## Premises and conventions

Atomic units: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Energies are in hartree, lengths in $a_0$, polarizabilities in $a_0^3$.

1. $N$ electrons move around fixed nuclei,
$$H=\sum_{i=1}^{N}\frac{\mathbf p_i^2}{2}+V(\mathbf r_1,\dots,\mathbf r_N),$$
and $V$ is a multiplicative (local) operator.
2. $|0\rangle$ is the normalised bound ground state with energy $E_0$. It is nondegenerate once the spin projection is fixed.
3. The electronic dipole operator is $\mu_z=-\sum_i z_i$. Fixed nuclei would add a constant, which drops out of the variance and of all transition elements.
4. $\mu_z|0\rangle$ and $H\mu_z|0\rangle$ are normalisable.

Notation: $\omega_n=E_n-E_0$ and $\mu_{n0}=\langle n|\mu_z|0\rangle$. The sum $\sum_n$ runs over all states $n\neq0$ of the same spin projection and permutation symmetry, with an integral over the continuum. Define

$$M=\langle\mu_z^2\rangle-\langle\mu_z\rangle^2,\qquad f_n=2\omega_n|\mu_{n0}|^2,\qquad S(k)=\sum_n f_n\,\omega_n^{k}.$$

Here $f_n$ is the oscillator strength for light polarised along $z$. Let $\omega_1>0$ be the lowest excitation energy with $f_n\neq0$. Since $|0\rangle$ is the ground state, all $f_n\ge0$.

**Claim.**
$$\boxed{\frac{4M^2}{N}\;\le\;\alpha_{zz}\;\le\;\frac{2M}{\omega_1}}$$

The left side is the Kirkwood bound, the right side the Unsöld bound.

## Step 1: the polarizability is $S(-2)$

A static field $F$ along $z$ gives $H(F)=H-F\mu_z$. The polarizability is defined by the perturbation series

$$E(F)=E_0-F\langle\mu_z\rangle-\tfrac12\alpha_{zz}F^2+\dots$$

Write the perturbed state as $|0\rangle+F|\chi\rangle+\dots$ with $\langle0|\chi\rangle=0$. At first order in $F$,

$$(H-E_0)|\chi\rangle=(\mu_z-\langle\mu_z\rangle)|0\rangle .$$

Projection on $\langle n|$ gives $\langle n|\chi\rangle=\mu_{n0}/\omega_n$. The second-order energy is $-F^2\langle0|\mu_z|\chi\rangle=-F^2\sum_n|\mu_{n0}|^2/\omega_n$. Comparison with the series yields

$$\alpha_{zz}=2\sum_n\frac{|\mu_{n0}|^2}{\omega_n}=\sum_n\frac{f_n}{\omega_n^2}=S(-2).$$

## Step 2: $S(-1)=2M$

The energy denominators cancel, and completeness does the rest:

$$S(-1)=2\sum_n|\mu_{n0}|^2=2\left(\langle\mu_z^2\rangle-|\langle0|\mu_z|0\rangle|^2\right)=2M .$$

The subtraction removes the term $n=0$, which the sum excludes.

## Step 3: $S(0)=N$

$V$ is multiplicative, so it commutes with $\mu_z$. With $[p_z^2/2,z]=-ip_z$,

$$[H,\mu_z]=i\sum_i p_{z,i},\qquad [\mu_z,[H,\mu_z]]=-i\sum_i[z_i,p_{z,i}]=-i\,(iN)=N .$$

Expand the same double commutator in the ground state, using $H|0\rangle=E_0|0\rangle$:

$$\langle0|\,2\mu_zH\mu_z-\mu_z^2H-H\mu_z^2\,|0\rangle=2\langle0|\mu_z(H-E_0)\mu_z|0\rangle=2\sum_n\omega_n|\mu_{n0}|^2=S(0).$$

Hence $S(0)=N$, the Thomas–Reiche–Kuhn sum rule for one Cartesian component.

## Step 4: lower bound

Apply the Cauchy–Schwarz inequality to $a_n=\sqrt{f_n}/\omega_n$ and $b_n=\sqrt{f_n}$, which are real because $f_n\ge0$:

$$S(-1)^2=\Big(\sum_n a_nb_n\Big)^2\le\sum_n a_n^2\,\sum_n b_n^2=S(-2)\,S(0).$$

Insert steps 1 to 3: $4M^2\le\alpha_{zz}N$. Division by $N$ gives the left inequality.

## Step 5: upper bound

Each term with $f_n\neq0$ has $\omega_n\ge\omega_1$, so $f_n/\omega_n^2\le f_n/(\omega_1\omega_n)$. Summation gives

$$\alpha_{zz}\le\frac{S(-1)}{\omega_1}=\frac{2M}{\omega_1}.$$

**Width of the bracket.** The ratio of upper to lower bound is

$$\frac{2M/\omega_1}{4M^2/N}=\frac{N}{2M\omega_1}=\frac{S(0)/S(-1)}{\omega_1}.$$

If all oscillator strength sits at $\omega_1$, then $N=2M\omega_1$, and both bounds equal $N/\omega_1^2$.

## Step 6: a solvable one-electron atom

Na is treated as one valence electron, $N=1$, outside a rigid core of charge $+1$. Two premises restrict the core potential: it must be local (step 3), and the valence orbital must be the lowest state (steps 4 and 5). A model that meets both is

$$h=\frac{\mathbf p^2}{2}-\frac1r+\frac{b}{r^2},\qquad b\ge0 .$$

The assumed repulsion $b/r^2$ stands for the core. The lowest $s$ state of $h$ plays the part of 3s, the lowest $p$ state that of 3p. The case $b=0$ is the H atom.

**Energies.** Write an orbital as $u(r)Y_{lm}/r$ with $u(0)=0$. Define $\nu_l$ by $\nu_l(\nu_l-1)=l(l+1)+2b$, taking the positive root:

$$\nu_l=\tfrac12+\sqrt{(l+\tfrac12)^2+2b}.$$

The radial Hamiltonian is
$$h_l=-\frac12\frac{d^2}{dr^2}+\frac{\nu_l(\nu_l-1)}{2r^2}-\frac1r .$$

The function $u=r^{\nu_l}e^{-r/\nu_l}$ obeys $u''=\left[\nu_l(\nu_l-1)/r^2-2/r+1/\nu_l^2\right]u$. Therefore $h_lu=-u/(2\nu_l^2)$. It has no node for $r>0$, so it is the lowest state for its $l$. Since $\nu_l$ grows with $l$, the ground state has $l=0$.

The operator $z$ connects $l=0$ to $l=1$ alone. The radial element between the two nodeless functions has a positive integrand, so this transition is allowed:

$$\omega_1=\frac12\left(\frac1{\nu_0^2}-\frac1{\nu_1^2}\right).$$

**Variance.** By spherical symmetry $\langle z\rangle=0$ and $M=\langle r^2\rangle/3$. With $\int_0^\infty r^pe^{-2r/\nu_0}dr=\Gamma(p+1)(\nu_0/2)^{p+1}$,

$$M=\frac13\left(\frac{\nu_0}{2}\right)^2\frac{\Gamma(2\nu_0+3)}{\Gamma(2\nu_0+1)}=\frac{\nu_0^2(\nu_0+1)(2\nu_0+1)}{6}.$$

## Step 7: the polarizability of the same model

The value of $\alpha_{zz}$ itself can be summed, which tests the bracket. Let $u_0$ be the normalised ground-state radial function. Since $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$, step 1 becomes

$$\alpha_{zz}=\tfrac23\,\langle ru_0|(h_1-E_0)^{-1}|ru_0\rangle,\qquad E_0=-\frac1{2\nu_0^2}.$$

Expand in the functions
$$\varphi_k=r^{\nu_1}e^{-r/\nu_0}L_k^{(2\nu_1-1)}(2r/\nu_0),\qquad k=0,1,2,\dots$$

- Laguerre's differential equation gives $(h_1-E_0)\varphi_k=\dfrac{k+\nu_1-\nu_0}{\nu_0\,r}\,\varphi_k$.
- Laguerre polynomials are complete and orthogonal, so $\int_0^\infty\varphi_j\varphi_k\,dr/r=\delta_{jk}n_k$ with $n_k=(\nu_0/2)^{2\nu_1}\,\Gamma(k+2\nu_1)/k!$.

Solve $(h_1-E_0)\sum_kc_k\varphi_k=ru_0$ by projecting on $\varphi_k$. With $d_k=\int_0^\infty\varphi_k\,ru_0\,dr$,

$$c_k=\frac{\nu_0d_k}{(k+\nu_1-\nu_0)n_k},\qquad \alpha_{zz}=\frac23\sum_{k=0}^\infty\frac{\nu_0\,d_k^2}{(k+\nu_1-\nu_0)\,n_k}.$$

Rodrigues' formula and $k$ integrations by parts give, with $(a)_k=a(a+1)\cdots(a+k-1)$ and $(a)_0=1$,

$$\int_0^\infty x^{s-1}e^{-x}L_k^{(a)}(x)\,dx=\Gamma(s)\frac{(a+1-s)_k}{k!}.$$

Here $x=2r/\nu_0$, $s=\nu_0+\nu_1+2$ and $a=2\nu_1-1$. The normalisation is $u_0=A\,r^{\nu_0}e^{-r/\nu_0}$ with $A^{-2}=(\nu_0/2)^{2\nu_0+1}\Gamma(2\nu_0+1)$. Thus

$$d_k=A\left(\frac{\nu_0}{2}\right)^{s}\Gamma(s)\frac{(\nu_1-\nu_0-2)_k}{k!}.$$

The powers of $\nu_0/2$ combine to $(\nu_0/2)^3$, and

$$\alpha_{zz}=\frac{\nu_0^4}{12}\,\frac{\Gamma(\nu_0+\nu_1+2)^2}{\Gamma(2\nu_0+1)}\sum_{k=0}^\infty\frac{\left[(\nu_1-\nu_0-2)_k\right]^2}{k!\,\Gamma(k+2\nu_1)\,(k+\nu_1-\nu_0)} .$$

**Check on H.** For $b=0$: $\nu_0=1$, $\nu_1=2$, $M=1$, $\omega_1=3/8$. The factor $(-1)_k$ ends the series after $k=1$:

$$\alpha_{zz}=24\left(\frac16+\frac1{48}\right)=\frac92,\qquad 4\le\frac92\le\frac{16}{3}.$$

## Numerical illustration: the Na valence model

Take the assumed strength $b=$ 0.65 hartree $a_0^2$. All results below belong to this model.

- Effective quantum numbers: $\nu_0=$ 1.745 and $\nu_1=$ 2.384.
- Excitation energy: $\omega_1=$ 0.07624 hartree, or 2.07 eV.
- Dipole variance: $M=$ 6.255 $e^2a_0^2$.

| Quantity | in $a_0^3$ | in Å$^3$ |
|---|---|---|
| Kirkwood bound $4M^2$ | 156.5 | 23.19 |
| $\alpha_{zz}$ from the series | 160.0 | 23.71 |
| Unsöld bound $2M/\omega_1$ | 164.1 | 24.31 |

The polarizability lies inside the bracket. The ratio of the bounds is $1/(2M\omega_1)=$ 1.048, against $4/3$ for H. The bracket is narrower because $S(0)/S(-1)$ lies closer to $\omega_1$, relative to $\omega_1$, in the valence model than in H.

Step 7 tests the bracket for other core strengths too: the figure shows both bounds divided by $\alpha_{zz}$ from the series, as functions of $b$ at fixed $N=1$. The Kirkwood bound stays below 1 and the Unsöld bound above 1, and both approach 1 as $b$ grows from near the H atom. At the strength taken for Na the two ratios are 0.978 and 1.03.

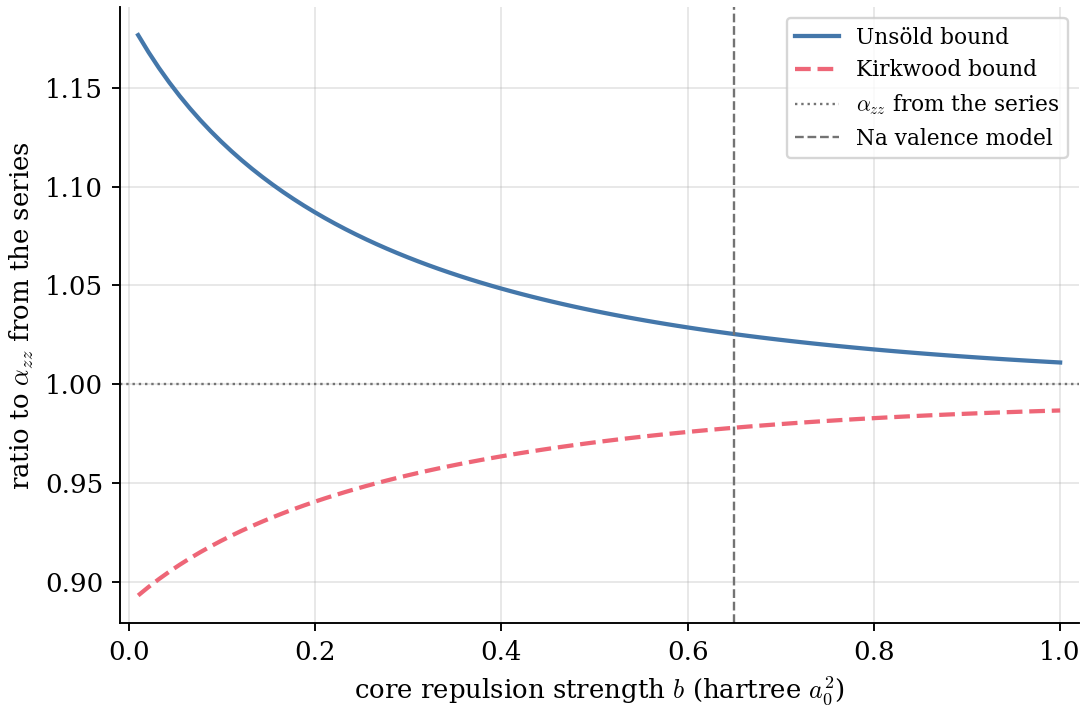

